How strongly do neighbouring atoms in nickel move together? In a Debye model with one sound speed, the variance of their distance is

$$\sigma^2=2\langle u^2\rangle(1-C),$$

where $\langle u^2\rangle$ is one atom's mean-square displacement along the line joining the pair, and $C$ is the correlation of the two displacements. In panel (b), the thick black curve gives $\sigma^2$ and the teal one $2\langle u^2\rangle$, so their ratio is $1-C$.

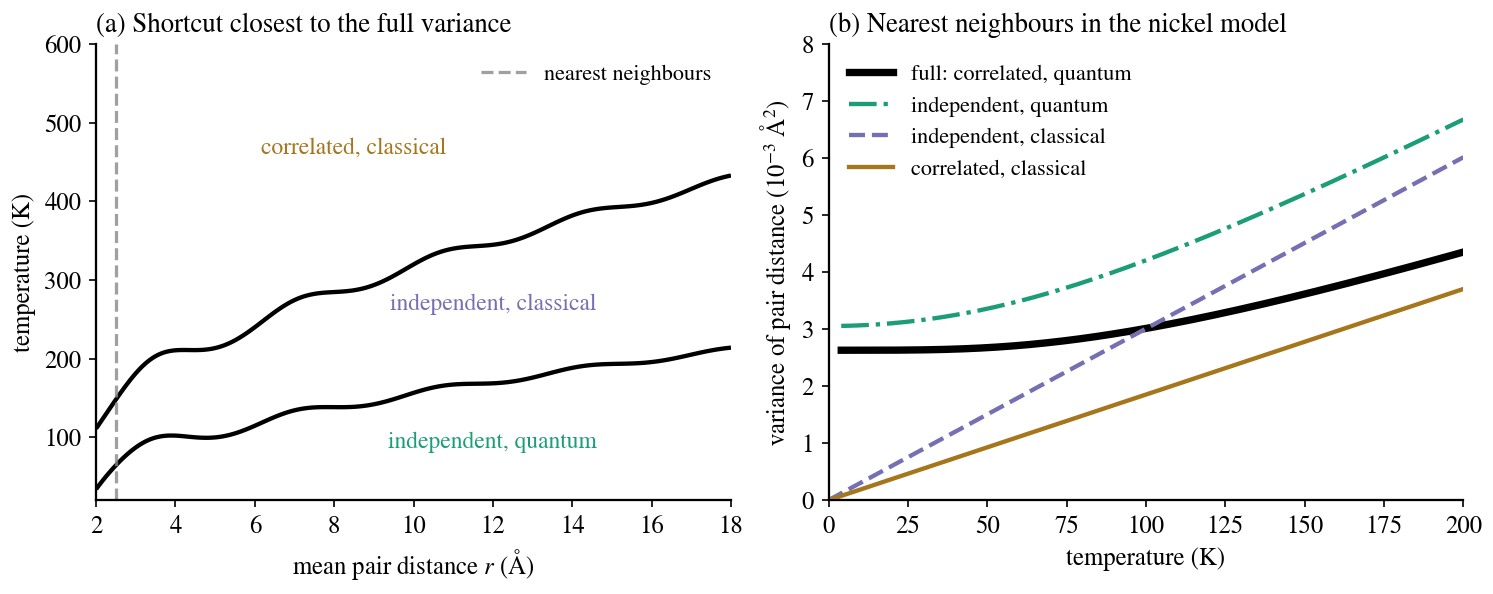

Reading each curve to ±0.05 on the printed scale:

- **Cold end:** $C=1-2.6/3.05=0.15\pm0.03$
- **200 K:** $C=1-4.35/6.7=0.35\pm0.01$

Warming favours long waves, which carry neighbours along together; zero-point motion gives short waves a larger share.

These two values help choose a shortcut. In the cold, $C$ is small: keep the quantum motion and treat the atoms as independent. At 200 K, neglecting $C$ overestimates the variance by $1/0.65-1\approx54\%$, so keep the correlation and go classical, which falls only about 15% short.

Between them, the crudest shortcut wins by dropping both. Its missing zero-point motion and missing correlation err in opposite directions, and they cancel where the dashed line meets the black curve. Follow the vertical line in panel (a) upwards to find the two temperatures at which to switch.